# How do the Ginzburg–Landau coefficients of a dirty superconductor follow from the slope of its upper critical field?

## Question

I am working on a model of a disordered, superconducting metal-nitride film. These are the made-up readings of the exercise, with the magnetic field perpendicular to the film:

| Quantity | Value |
|---|---|
| Transition temperature $T_c$ | 5.0 K |
| Slope $s=\lvert dB_{c2}/dT\rvert$ at $T_c$ | 2.5 T/K |
| Normal-state resistivity $\rho$ just above $T_c$ | 1.0 × 10⁻⁶ Ω m |
| Thickness $d$ | 100 nm |
| Working temperature $T$ | 4.75 K |

The model is a weak-coupling, isotropic s-wave superconductor with a parabolic band and an assumed Fermi velocity $v_F$ = 2.0 × 10⁵ m/s. Its impurities are nonmagnetic and scatter elastically and isotropically, with mean free path $l$. I write the free-energy density, measured from the normal state and without the field energy, as

$$F=\alpha|\Delta|^2+\frac{\beta}{2}|\Delta|^4+K|\boldsymbol\Pi\Delta|^2,\qquad \boldsymbol\Pi=\nabla+\frac{2ie}{\hbar}\mathbf A ,$$

where the gap $\Delta$ is an energy and the electron charge is $-e$.

**(a)** How do I derive $\alpha$, $\beta$ and $K$ from the quasiclassical equations, and which of them depend on $l$?

**(b)** What are the coherence length $\xi$, the penetration depth $\lambda$, their ratio $\kappa$ and the slope $s$ in the dirty limit?

**(c)** What values do the diffusion constant, the three coefficients, the two lengths and the critical fields take for this film at the working temperature?

**(d)** Is the film dirty, and how much do the answers change because $l$ and $T_c-T$ are finite?

## Answer

Scattering drops out of the equations for a uniform gap, so $\alpha$ and $\beta$ are those of the clean metal. It enters $K$, because the response to a nonuniform gap spreads by diffusion. The slope $s$ then measures the diffusion constant, and the resistivity supplies the density of states. The derivation follows, and then the numbers.

### Premises and conventions

I use SI units and $t=T/T_c$. The density of states $N_0$ at the Fermi level is counted **per spin** and per volume. With the scattering time $\tau$, the mean free path and the diffusion constant are

$$l=v_F\tau,\qquad D=\tfrac13 v_Fl .$$

The Matsubara energies are $\epsilon_n=(2n+1)\pi k_BT$, and sums run over $n\ge0$. Angle brackets denote the average over the directions of the Fermi velocity $\mathbf v$, so that $\langle v_i\rangle=0$ and $\langle v_iv_j\rangle=\tfrac13v_F^2\delta_{ij}$. The film is treated as three-dimensional, which requires $d\gg l$.

For $k_Fl\gg1$ and $k_BT_c\ll E_F$, with $k_F$ the Fermi wave number and $E_F$ the Fermi energy, the impurity-averaged Gor'kov equations in the Born approximation reduce to the Eilenberger equation

$$\hbar\,\mathbf v\cdot\boldsymbol\Pi f+2\epsilon_nf-2\Delta g=\frac{\hbar}{\tau}\big(g\langle f\rangle-f\langle g\rangle\big). \tag{1}$$

Here $f$ is the anomalous and $g$ the normal quasiclassical Green function. They are normalised by $g^2+ff^\dagger=1$, where $f^\dagger(\mathbf v)=f^*(-\mathbf v)$, and the normal state has $f=0$, $g=1$.

In mean-field theory with pairing strength $V$, the derivative of the total free energy $\mathcal F=\int F\,d^3r$ with respect to the gap is

$$\frac{\delta\mathcal F}{\delta\Delta^*}=\frac{\Delta}{V}-2\pi k_BTN_0\sum_n\langle f\rangle ,$$

with the sum cut off at an energy far above $k_BT_c$. I take $V$ and $N_0$ to be independent of $\tau$. The transition temperature of the clean metal obeys $1/(N_0V)=\ln t+2\pi k_BT\sum_n1/\epsilon_n$ with the same cutoff. Eliminating $V$ leaves a convergent sum, in which the cutoff can be sent to infinity:

$$\frac{1}{N_0}\frac{\delta\mathcal F}{\delta\Delta^*}=\Delta\ln t+2\pi k_BT\sum_n\left(\frac{\Delta}{\epsilon_n}-\langle f\rangle\right). \tag{2}$$

Your functional gives for the same derivative

$$\frac{\delta\mathcal F}{\delta\Delta^*}=\alpha\Delta+\beta|\Delta|^2\Delta-K\,\Pi^2\Delta , \tag{3}$$

so the coefficients follow from expanding (2) and comparing it with (3).

Near $T_c$ I count both $|\Delta|^2$ and $\Pi^2$ as of order $1-t$. The three terms of (3) are then of order $(1-t)^{3/2}$, while a term with both $|\Delta|^2\Delta$ and $\Pi^2$ is of order $(1-t)^{5/2}$. At leading order the calculation therefore splits into a nonlinear problem without gradients and a linear problem with gradients. It needs two sums:

$$\sum_n\frac1{(2n+1)^2}=\frac{\pi^2}{8},\qquad \sum_n\frac1{(2n+1)^3}=\frac78\zeta(3).$$

### (a) The three coefficients

**Uniform gap.** Take $\mathbf A=0$ and a constant $\Delta$, and look for a solution that is independent of the direction of $\mathbf v$. Then $\langle f\rangle=f$ and $\langle g\rangle=g$, and the right side of (1) vanishes for every $\tau$. What remains is $\epsilon_nf=\Delta g$, which together with the normalisation gives

$$f=\frac{\Delta}{\sqrt{\epsilon_n^2+|\Delta|^2}}=\frac{\Delta}{\epsilon_n}-\frac{|\Delta|^2\Delta}{2\epsilon_n^3}+\dots$$

The scattering time is absent from this solution, so the transition temperature and the uniform gap are those of the clean metal. This is Anderson's theorem for the present model. Inserted in (2), the cubic term acquires the coefficient

$$\pi k_BT\sum_n\frac1{\epsilon_n^3}=\frac{7\zeta(3)}{8\pi^2(k_BT)^2}.$$

To leading order in $1-t$, I replace $\ln t$ by $-(1-t)$ and put $T=T_c$ elsewhere:

$$\boxed{\alpha=-N_0(1-t),\qquad \beta=\frac{7\zeta(3)\,N_0}{8\pi^2(k_BT_c)^2}} \tag{4}$$

**Nonuniform gap.** To first order in $\Delta$ the normalisation gives $g=1$. With the abbreviation $a_n=2\epsilon_n+\hbar/\tau$, equation (1) becomes

$$(a_n+\hbar\,\mathbf v\cdot\boldsymbol\Pi)f=2\Delta+\frac{\hbar}{\tau}\langle f\rangle .$$

The right side does not depend on direction. Apply the inverse of the operator on the left, average over directions and collect the terms in $\langle f\rangle$:

$$\left(S^{-1}-\frac{\hbar}{\tau}\right)\langle f\rangle=2\Delta,\qquad S=\left\langle(a_n+\hbar\,\mathbf v\cdot\boldsymbol\Pi)^{-1}\right\rangle . \tag{5}$$

Now expand $S$ in gradients. The first-order term averages to zero. In the second-order term the average $\langle v_iv_j\rangle$ is diagonal, so the result contains $\Pi^2$ even in a field, where the components of $\boldsymbol\Pi$ do not commute:

$$S=\frac1{a_n}+\frac{\hbar^2v_F^2}{3a_n^3}\Pi^2+\dots,\qquad S^{-1}=a_n-\frac{\hbar^2v_F^2}{3a_n}\Pi^2+\dots$$

To identify the expansion parameter, take $\mathbf A=0$ and $\Delta\propto\exp(i\mathbf q\cdot\mathbf r)$, and put $b=\hbar v_Fq$. The angular average is then elementary:

$$S=\frac12\int_{-1}^{1}\frac{du}{a_n+ibu}=\frac1b\arctan\frac{b}{a_n},\qquad S^{-1}=a_n+\frac{b^2}{3a_n}-\frac{4b^4}{45a_n^3}+\dots$$

The series proceeds in powers of $(b/a_n)^2$, and $b/a_n<ql$ because $a_n>\hbar/\tau$. The expansion thus holds for a gap that varies slowly on the scale of $l$.

In (5), the $\hbar/\tau$ contained in $a_n$ cancels the $\hbar/\tau$ that came from scattering into the direction $\mathbf v$. This leaves

$$\left(2\epsilon_n-\hbar D_n\Pi^2\right)\langle f\rangle=2\Delta,\qquad D_n=\frac{D}{1+2\epsilon_n\tau/\hbar}. \tag{6}$$

For $2\epsilon_n\tau\ll\hbar$ we have $D_n\to D$, and a plane wave gives $\langle f\rangle=2\Delta/(2\epsilon_n+\hbar Dq^2)$. This is the diffusive pair propagator: its denominator is $\hbar$ times the Laplace and Fourier transform of the diffusion operator, with Laplace variable $2\epsilon_n/\hbar$.

**The gradient coefficient.** Solve (6) to first order in $\Pi^2$:

$$\langle f\rangle=\frac{\Delta}{\epsilon_n}+\frac{\hbar D_n}{2\epsilon_n^2}\Pi^2\Delta .$$

Insert this in (2), compare with (3) and set $T=T_c$:

$$K=N_0\,\pi k_BT_c\sum_n\frac{\hbar D_n}{\epsilon_n^2}=N_0\frac{\pi\hbar D}{8k_BT_c}\,Y(p), \tag{7}$$

where

$$p=\frac{2\pi k_BT_c\tau}{\hbar},\qquad Y(p)=\frac8{\pi^2}\sum_n\frac{1}{(2n+1)^2\,[1+(2n+1)p]} .$$

With $m=2n+1$, the summand splits as

$$\frac1{m^2(1+mp)}=\frac1{m^2}-p\left(\frac1m-\frac1{m+1/p}\right).$$

The digamma function $\psi$ obeys

$$\sum_n\left(\frac1{n+\frac12}-\frac1{n+\frac12+z}\right)=\psi\!\left(\tfrac12+z\right)-\psi\!\left(\tfrac12\right), \tag{8}$$

and with $z=1/(2p)$ this gives

$$Y(p)=1-\frac{4p}{\pi^2}\left[\psi\!\left(\frac12+\frac1{2p}\right)-\psi\!\left(\frac12\right)\right]. \tag{9}$$

For $p\to\infty$ the defining sum gives $Y\to7\zeta(3)/(\pi^2p)$. The scattering time then cancels in (7), leaving the clean value $K=7\zeta(3)N_0\hbar^2v_F^2/[48\pi^2(k_BT_c)^2]$.

The **dirty limit** is $p\to0$. The bracket in (9) grows logarithmically while its prefactor falls linearly, so $Y\to1$ and

$$\boxed{K=N_0\frac{\pi\hbar D}{8k_BT_c}} \tag{10}$$

Of the three coefficients, $K$ is the one that contains $l$, and in this limit it is proportional to $l$.

### (b) Lengths and critical fields in the dirty limit

**Coherence length.** Comparing the first and last terms of (3) defines $\xi^2=K/|\alpha|$, so

$$\xi^2=\frac{\pi\hbar D}{8k_BT_c(1-t)}. \tag{11}$$

**Upper critical field.** At a continuous transition in a field the gap goes to zero, and the stationarity condition from (3) becomes linear: $-\Pi^2\Delta=\Delta/\xi^2$. Let $z$ be the film normal and choose $\mathbf A=(0,Bx,0)$. I take the film to be laterally unbounded, with insulating surfaces at which $\partial_z\Delta=0$. The lowest mode is then independent of $z$. A wave number along $y$ shifts the origin of $x$ without changing the eigenvalue, so it suffices to solve

$$-\frac{d^2\Delta}{dx^2}+\left(\frac{2eB}{\hbar}\right)^2x^2\Delta=\frac{\Delta}{\xi^2}.$$

This is the harmonic-oscillator equation. Its ground state is $\Delta\propto\exp(-eBx^2/\hbar)$, with eigenvalue $2eB/\hbar$. The largest field that admits a solution is therefore

$$B_{c2}=\frac{\hbar}{2e\xi^2}=\frac{4k_B(T_c-T)}{\pi eD},\qquad \boxed{s=\frac{4k_B}{\pi eD}} \tag{12}$$

**Gap and thermodynamic field.** Minimising $F$ for a uniform gap gives

$$|\Delta|^2=\frac{|\alpha|}{\beta}=\frac{8\pi^2(k_BT_c)^2}{7\zeta(3)}(1-t). \tag{13}$$

The minimum is $F=-\alpha^2/(2\beta)$. Setting it equal to $-B_c^2/(2\mu_0)$ defines the thermodynamic critical field,

$$B_c=\pi k_BT_c(1-t)\sqrt{\frac{8\mu_0N_0}{7\zeta(3)}}. \tag{14}$$

Neither (13) nor (14) contains $l$.

**Penetration depth.** For a real, uniform gap in a weak vector potential the gradient term is $K|\Delta|^2(2e/\hbar)^2A^2$. The current density is

$$\mathbf j=-\frac{\partial F}{\partial\mathbf A}=-\frac{8e^2K|\Delta|^2}{\hbar^2}\mathbf A ,$$

which is the London relation $\mathbf j=-\mathbf A/(\mu_0\lambda^2)$. Insert (10) and (13), and use the Einstein relation for two spin directions,

$$\frac1\rho=2e^2N_0D. \tag{15}$$

The result is

$$\frac1{\lambda^2}=\frac{8\mu_0e^2K|\Delta|^2}{\hbar^2}=\frac{4\pi^3\mu_0k_BT_c}{7\zeta(3)\,\hbar\rho}(1-t). \tag{16}$$

**Ginzburg–Landau parameter.** In the ratio $\kappa=\lambda/\xi$ both $1-t$ and $T_c$ cancel:

$$\kappa^2=\frac{7\zeta(3)}{\pi^4\mu_0e^2N_0D^2}=\frac{7\zeta(3)\,e\rho s}{2\pi^3\mu_0k_B}. \tag{17}$$

Equations (12), (14) and (17) combine to $B_{c2}=\sqrt2\,\kappa B_c$.

**The same results in terms of clean-metal lengths.** Let $C=\exp\gamma$, with $\gamma$ Euler's constant. The weak-coupling BCS gap at zero temperature is $\Delta_0=\pi k_BT_c/C$. The BCS coherence length and the zero-temperature London depth of the clean metal are defined by

$$\xi_0=\frac{\hbar v_F}{\pi\Delta_0}=\frac{C\hbar v_F}{\pi^2k_BT_c},\qquad \frac1{\lambda_L^2(0)}=\frac23\mu_0e^2N_0v_F^2 .$$

The first definition gives $p=(2C/\pi)\,l/\xi_0$, so the dirty limit means $l\ll\xi_0$. Substituting $D=v_Fl/3$ in (11) and (17) gives

$$\boxed{\xi=c_\xi\sqrt{\frac{\xi_0l}{1-t}},\qquad \kappa=c_\kappa\frac{\lambda_L(0)}{l}} \tag{18}$$

with the constants

- $c_\xi=\sqrt{\pi^3/(24C)}$ = 0.852,
- $c_\kappa=\sqrt{42\,\zeta(3)}/\pi^2$ = 0.720.

Their product fixes the penetration depth, $\lambda=c_\xi c_\kappa\,\lambda_L(0)\sqrt{\xi_0/[l(1-t)]}$, where $c_\xi c_\kappa$ = 0.613. At fixed $N_0$, $v_F$ and $T_c$, shortening the mean free path therefore shrinks $\xi$ as $l^{1/2}$ and stretches $\lambda$ as $l^{-1/2}$. It raises $\kappa$, $s$ and $\rho$ as $1/l$ and leaves $B_c$ unchanged.

### (c) Numbers for the model film

**Diffusion constant.** The combination of constants in (12) is $4k_B/(\pi e)$ = 1.097 × 10⁻⁴ V/K. Since 1 T = 1 V s/m²,

$D$ = (1.097 × 10⁻⁴ V/K) / (2.5 T/K) = 4.39 × 10⁻⁵ m²/s = 0.439 cm²/s.

**Density of states.** In (15), the product $e^2\rho D$ has the unit C² · Ω m · m²/s = J m³. Hence

$N_0=1/(2e^2\rho D)$ = 4.44 × 10⁴⁷ J⁻¹ m⁻³ = 71.1 eV⁻¹ nm⁻³ per spin.

**Coefficients.** At the working temperature $1-t$ = 0.050. The thermal energy at the transition is $k_BT_c$ = 0.431 meV, and $\pi\hbar D/(8k_BT_c)$ = 26.3 nm². Equations (4) and (10) give

- $\alpha$ = −3.56 eV⁻¹ nm⁻³,
- $\beta$ = 4.08 × 10⁷ eV⁻³ nm⁻³,
- $K$ = 1870 eV⁻¹ nm⁻¹.

With $\Delta$ in eV and lengths in nm, each term of $F$ comes out in eV/nm³. The equilibrium gap from (13) is $|\Delta|$ = 0.295 meV.

**Lengths.** Equations (11) and (16) give

$\xi$ = (5.13 nm) / $\sqrt{1-t}$ = 22.9 nm,

$\lambda$ = (287 nm) / $\sqrt{1-t}$ = 1.28 μm.

Their ratio is $\kappa$ = 56.0, which also follows directly from $\rho$ and $s$ through (17). It exceeds $1/\sqrt2$, so $B_{c2}>B_c$ and the model is a type-II superconductor.

**Fields.** From (12),

$B_{c2}$ = (2.5 T/K) × (0.25 K) = 0.625 T.

Equation (14) gives $B_c$ = 7.90 mT. As a check on the arithmetic, $\sqrt2\,\kappa B_c$ = 0.625 T reproduces $B_{c2}$.

The assumed Fermi velocity has entered none of these numbers. In the dirty limit they are fixed by $T_c$, $s$, $\rho$ and the working temperature.

### (d) Checking the premises

**Is the film dirty?** This step needs the assumed $v_F$, so the following values belong to the model with that choice. For a parabolic band, $N_0=k_F^2/(2\pi^2\hbar v_F)$ and $E_F=\hbar k_Fv_F/2$.

| Quantity | Value |
|---|---|
| $l=3D/v_F$ | 0.658 nm |
| $\tau=l/v_F$ | 3.29 fs |
| $\xi_0$ | 55.1 nm |
| $\lambda_L(0)$ | 51.2 nm |
| $k_F$ | 13.6 nm⁻¹ |
| $E_F$ | 0.895 eV |

With these lengths, (18) returns $\xi$ = 22.9 nm and $\kappa$ = 56.0, as in part (c). The parameters that the derivation took to be small are:

| Premise | Parameter | Value |
|---|---|---|
| Dirty limit | $p$ | 0.0135 |
| Slow variation of the gap | $l/\xi$ | 0.0287 |
| Three-dimensional diffusion | $l/d$ | 0.00658 |
| Quasiclassical motion | $1/(k_Fl)$ | 0.112 |
| Degenerate electrons | $k_BT_c/E_F$ | 4.82 × 10⁻⁴ |
| Closeness to the transition | $1-t$ | 0.050 |

All are below one, and the largest is $1/(k_Fl)$.

**Correction for the finite mean free path.** Equation (9) gives $Y$ = 0.969 at this $p$. At a given $D$, the gradient coefficient (7) is thus 3.1 % below its dirty limit (10).

To carry this through the analysis, note that with $Y$ retained the slope is $s=4k_B/(\pi eDY)$. The reading of $s$ therefore fixes the product $DY$. Write the corrected diffusion constant as $rD$, with $D$ the value from part (c). At fixed $v_F$ the parameter $p$ becomes $rp$, so $r$ solves

$$r\,Y(rp)=1 .$$

The root is $r$ = 1.032, and the corrected diffusion constant is 0.453 cm²/s. By (15), $N_0$ falls by the factor $1/r$, and so do $\alpha$, $\beta$ and $K$. The ratios $K/|\alpha|$ and $|\alpha|/\beta$ stay the same, so $\xi$, $B_{c2}$ and $|\Delta|$ do not change. Since $\lambda^{-2}\propto K|\Delta|^2$, both $\lambda$ and $\kappa$ rise by the factor $\sqrt r$, that is by 1.6 %, which makes $\kappa$ = 56.9.

**Correction to $B_{c2}$ for the finite distance from $T_c$.** At $B_{c2}$ the gap vanishes, so the linear equation (6) can be used without expanding in $1-t$. Take the dirty limit $D_n=D$, and let $\Delta$ be the oscillator ground state, for which $-\Pi^2\Delta=(2eB/\hbar)\Delta$. Then

$$\langle f\rangle=\frac{\Delta}{\epsilon_n+eDB}.$$

Setting (2) to zero and summing with (8) gives

$$\ln t+\psi\!\left(\frac12+\frac{eDB_{c2}}{2\pi k_BT}\right)-\psi\!\left(\frac12\right)=0. \tag{19}$$

This is the orbital critical field, because (1) couples the field to the electrons through $\mathbf A$ and contains no Zeeman term. Near $T_c$ the expansion with $\psi'(\tfrac12)=\pi^2/2$ gives $1-t=\pi eDB_{c2}/(4k_BT_c)$, which is (12) again. At the working temperature the root of (19) is 0.620 T, which is 0.8 % below the Ginzburg–Landau value of 0.625 T.

For $T\to0$, use $\psi(\tfrac12+z)\to\ln z$ at large $z$ and $\psi(\tfrac12)=-\ln(4C)$. The temperature cancels from (19), leaving

$$B_{c2}(0)=\frac{\pi k_BT_c}{2CeD}=\frac{\pi^2}{8C}\,sT_c .$$

The prefactor is $\pi^2/(8C)$ = 0.693. The orbital critical field of the model film at zero temperature is therefore 8.66 T, whereas the straight line (12) extended to $T=0$ reaches 12.5 T. At $B_{c2}(0)$ the parameter of the gradient expansion is $2eB_{c2}(0)\,l^2/\hbar$ = 0.011, so the premise of slow variation behind (6) holds down to zero temperature.

The upper critical field $B_{c2}$ of the model film is plotted against temperature, from the full equation (19) and from the Ginzburg–Landau line (12), both with $T_c$ = 5.0 K and $s$ = 2.5 T/K. The two share their slope at $T_c$ and differ by only 0.8 % at the working temperature. On further cooling the full result bends below the line and levels off at 8.66 T, so the linear extrapolation increasingly overestimates the orbital critical field.

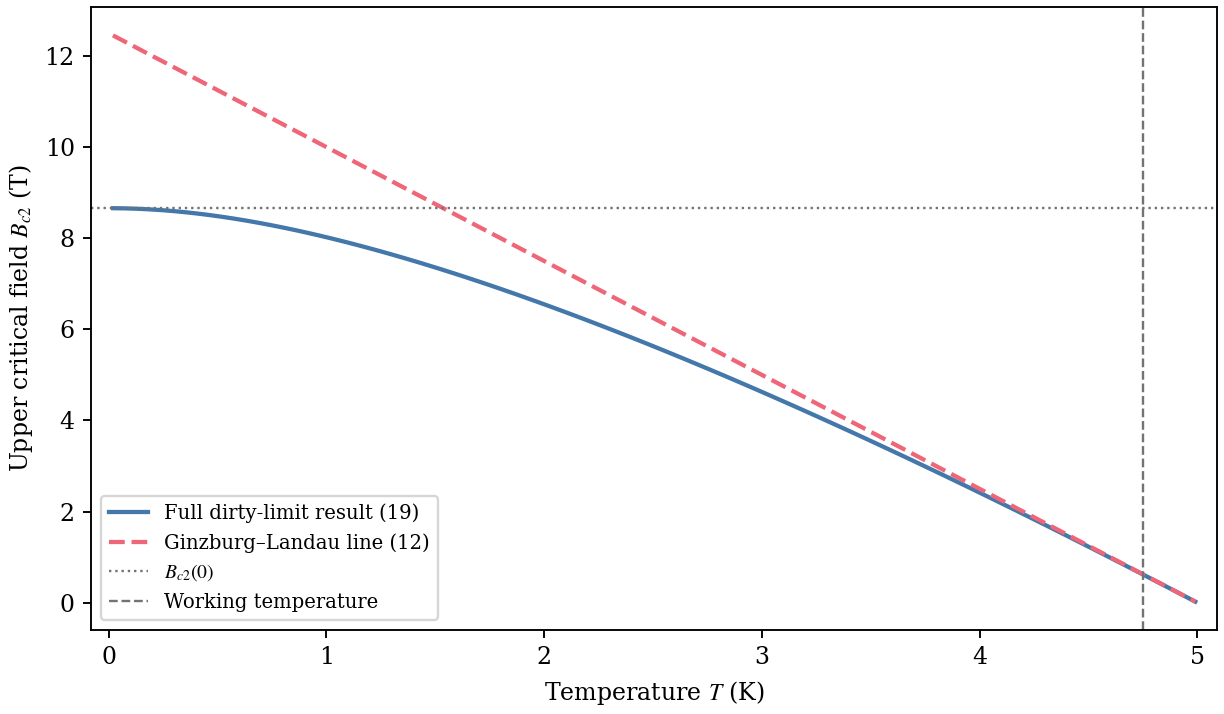

